# The ramp your InGaN well never ran: a finite start temperature in the equivalent hold time

Dear colleague,

The formula $t_{\rm eq}=k_BT_b^2/(E\,b)$ replaces the ramp after your InGaN well by a hold at barrier temperature. It assumes that the ramp starts so cold that the rate of indium loss there can be set to zero. Your ramp starts at the well temperature $T_w$. The first correction multiplies the hold time by $1-k(T_w)/k(T_b)$, and for the moderate ramp below it removes 12.6 % of $t_{\rm eq}$.

## The model

Let $N$ be the amount of indium at the uncapped surface that can still leave. During the ramp no indium is supplied and nothing buries the surface; the barrier starts to grow when the ramp ends. The loss is first order with a single activation energy:

$$\frac{dN}{dt}=-k(T)\,N,\qquad k(T)=A\,e^{-E/(k_BT)},$$

with constant $A$ and $E$. Temperatures are absolute surface temperatures. The ramp is linear, $dT/dt=b>0$, from $T_w$ to $T_b$. Integrating the rate equation gives the lost fraction

$$f=1-e^{-k(T_b)\,\tau},\qquad \tau=\frac{1}{k(T_b)}\int_{\rm ramp}k\,dt=\frac1b\int_{T_w}^{T_b}\frac{k(T)}{k(T_b)}\,dT .$$

This $\tau$ is the equivalent hold time of the model without further approximation: a hold of length $\tau$ at $T_b$ loses the same fraction as the ramp. The question is when $\tau$ may be replaced by $t_{\rm eq}$.

## Where the assumption enters

Measure temperature by how far the rate constant $k$ has dropped below its final value. Define

$$u=\frac{E}{k_BT_b},\qquad y=\frac{E}{k_B}\left(\frac1T-\frac1{T_b}\right),\qquad \Delta=\frac{E}{k_B}\left(\frac1{T_w}-\frac1{T_b}\right).$$

Then $k(T)/k(T_b)=e^{-y}$. The variable $y$ runs from $\Delta$ at the start of the ramp to 0 at its end. From $T=T_b/(1+y/u)$ follows

$$dT=-\frac{T_b}{u}\,\frac{dy}{(1+y/u)^2}.$$

Since $T_b/(u\,b)=k_BT_b^2/(E\,b)=t_{\rm eq}$, the hold time becomes

$$\tau=t_{\rm eq}\int_0^{\Delta}\frac{e^{-y}}{(1+y/u)^2}\,dy .$$

Two separate steps lead from here to $\tau=t_{\rm eq}$:

1. **High activation energy.** For $u\gg1$ the denominator is replaced by 1.
2. **Cold start.** For $\Delta\gg1$ the upper limit is replaced by infinity.

The condition $E\gg k_BT$ covers the first step. The second needs more, because

$$\Delta=u\left(\frac{T_b}{T_w}-1\right).$$

A large $u$ can be offset by a small fractional temperature rise. The cold start is the assumption I want to drop.

## The first correction

Keep the first step and restore the true upper limit. The integral is then elementary:

$$\tau_1=t_{\rm eq}\int_0^\Delta e^{-y}\,dy=t_{\rm eq}\left(1-e^{-\Delta}\right)=t_{\rm eq}\left[1-\frac{k(T_w)}{k(T_b)}\right].$$

I write $\rho=e^{-\Delta}=k(T_w)/k(T_b)$ for the correction. It has a direct reading. The cold-start formula counts loss from a ramp that climbs to $T_w$ from far below. You never ran that part. At this order it would have contributed $k(T_w)\,t_{\rm eq}$ to the exponent, and this is the amount that $\rho$ takes away.

The correction contains neither the prefactor $A$ nor the ramp rate $b$. A slower ramp lengthens $t_{\rm eq}$ and $\tau_1$ by the same factor, so it leaves the relative error unchanged.

The opposite extreme makes a good check. Let $T_w$ approach $T_b$. Then $1-e^{-\Delta}$ approaches $\Delta$, and

$$\tau_1\to t_{\rm eq}\,\Delta=\frac{T_b}{T_w}\,\frac{T_b-T_w}{b}\to\frac{T_b-T_w}{b}.$$

This is the duration of the ramp, as it must be when the rate hardly changes. The uncorrected $t_{\rm eq}$ does not shrink with the ramp at all. Once $T_b-T_w<k_BT_b^2/E$, it even exceeds the ramp duration. That is impossible for a true equivalent hold, because $k(T)\le k(T_b)$ throughout the ramp.

## Keeping the other approximation in view

The size of $\rho$ means little unless the error of the first step is known too. For $z\ge0$ the function $(1+z)^{-2}$ is convex and lies on or above its tangent $1-2z$. It also does not exceed 1. With $z=y/u$ this gives

$$1-\rho-c\;\le\;\frac{\tau}{t_{\rm eq}}\;\le\;1-\rho,$$

$$c=\frac2u\int_0^\Delta y\,e^{-y}\,dy=\frac2u\left[1-(1+\Delta)e^{-\Delta}\right].$$

The quantity $c$ is the first correction for finite activation energy, evaluated for the ramp you actually run. For a very cold start it would rise to $2/u$. Both corrections shorten the hold time.

## Your ramp in numbers

Take a model of a well intended for blue emission, with these conditions:

- well temperature $T_w=$ 1020 K and barrier temperature $T_b=$ 1100 K;
- ramp rate $b=$ 1 K/s, hence a ramp of 80 s;
- an assumed activation energy $E=$ 2.5 eV;
- an assumed loss rate $k(T_b)=$ 0.01 s⁻¹ at barrier temperature.

The numbers below therefore belong to this model, and your own $E$ and $k(T_b)$ should replace mine.

The activation energy is large on the thermal scale, $u=$ 26.4. The fractional temperature rise, however, is 7.84 %, so $\Delta$ is just 2.07. At the start of the ramp the rate constant $k$ is already 12.6 % of its final value. The finite-energy correction is $c=$ 4.64 %, smaller than $\rho$. In this setting the cold start is the weaker of the two assumptions.

| Treatment | Equivalent hold (s) | Lost fraction (%) |
|---|---:|---:|
| Cold start, $t_{\rm eq}$ | 41.7 | 34.1 |
| Finite start, $\tau_1$ | 36.4 | 30.5 |
| Full integral, $\tau$ | 34.6 | 29.3 |

The finite start shortens the hold by 5.27 s and lowers the predicted loss by 3.57 percentage points. The full integral lowers the loss by a further 1.28 points.

The relative change of the lost fraction is smaller than that of the hold time, and this holds for any loss rate. The function $1-e^{-x}$ is concave and vanishes at $x=0$. Scaling its argument by $1-\rho$ therefore leaves at least the fraction $1-\rho$ of its value. A relative error $\rho$ in the hold time thus becomes a relative error of at most $\rho$ in the lost fraction.

## How much depends on the activation energy

Because I assumed $E$, here is the same ramp with two other assumed values. The temperatures and the ramp rate stay fixed.

| $E$ (eV) | $t_{\rm eq}$ (s) | $\rho$ (%) | $\tau_1$ (s) | $\tau$ (s) |
|---:|---:|---:|---:|---:|
| 1.5 | 69.5 | 28.9 | 49.4 | 46.5 |
| 2.5 | 41.7 | 12.6 | 36.4 | 34.6 |
| 3.5 | 29.8 | 5.52 | 28.1 | 26.9 |

Since $\Delta$ is proportional to $E$, the correction falls exponentially with activation energy. A low barrier to indium loss makes the start of the ramp matter more, because $k$ then varies less along the way.

You can also ask how cold the start would have to be. Requiring $\rho\le1/100$ gives

$$T_w\le\left[\frac1{T_b}+\frac{k_B\ln100}{E}\right]^{-1}.$$

With $E=$ 2.5 eV and the same barrier temperature, the limit is 936 K. The ramp would have to span at least 164 K, against the 80 K of your ramp. If the well temperature is fixed, the factor $1-\rho$ is the remedy.

The equivalent hold time is plotted against the well temperature $T_w$, with $T_b=$ 1100 K, $b=$ 1 K/s and $E=$ 2.5 eV held fixed. Towards cold starts $\tau_1$ approaches $t_{\rm eq}$, while the full integral $\tau$ levels off slightly lower because of the finite activation energy. As $T_w$ approaches $T_b$, $\tau_1$ and $\tau$ come together and fall towards zero, but $t_{\rm eq}$ stays where it is.

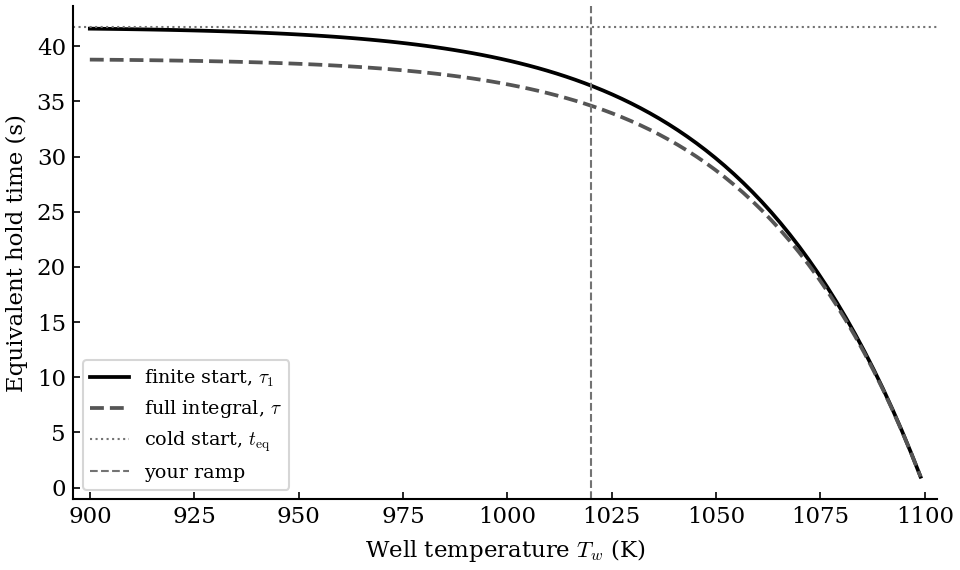

## What changes on your side

**Choosing a ramp rate.** Suppose the loss during the ramp should be 20 %. Solving $f=1-e^{-k(T_b)\tau_1}$ for the ramp rate gives

$$b=\frac{k(T_b)\,k_BT_b^2}{E}\,\frac{1-\rho}{\ln[1/(1-f)]}.$$

The model then asks for 1.63 K/s. Without the factor $1-\rho$ it would ask for 1.87 K/s. The full integral, which replaces $1-\rho$ by $\tau/t_{\rm eq}$, gives 1.55 K/s. The cold-start formula therefore makes you ramp faster than the target requires.

**Extracting a rate.** If you measure the lost fraction and divide $\ln[1/(1-f)]$ by $t_{\rm eq}$, you obtain

$$k_{\rm app}=k(T_b)\,\frac{\tau}{t_{\rm eq}},$$

which is too low. In the model, a true rate of 0.01 s⁻¹ would be reported as 0.00830 s⁻¹. Dividing this by $1-\rho$ brings it to 0.00950 s⁻¹, and the remaining difference comes from the finite activation energy.

For your ramp sheet, I would therefore replace the old entry by

$$\tau_1=\frac{k_BT_b^2}{E\,b}\left\{1-\exp\!\left[-\frac{E}{k_B}\left(\frac1{T_w}-\frac1{T_b}\right)\right]\right\}.$$

It needs one more input than before, the well temperature.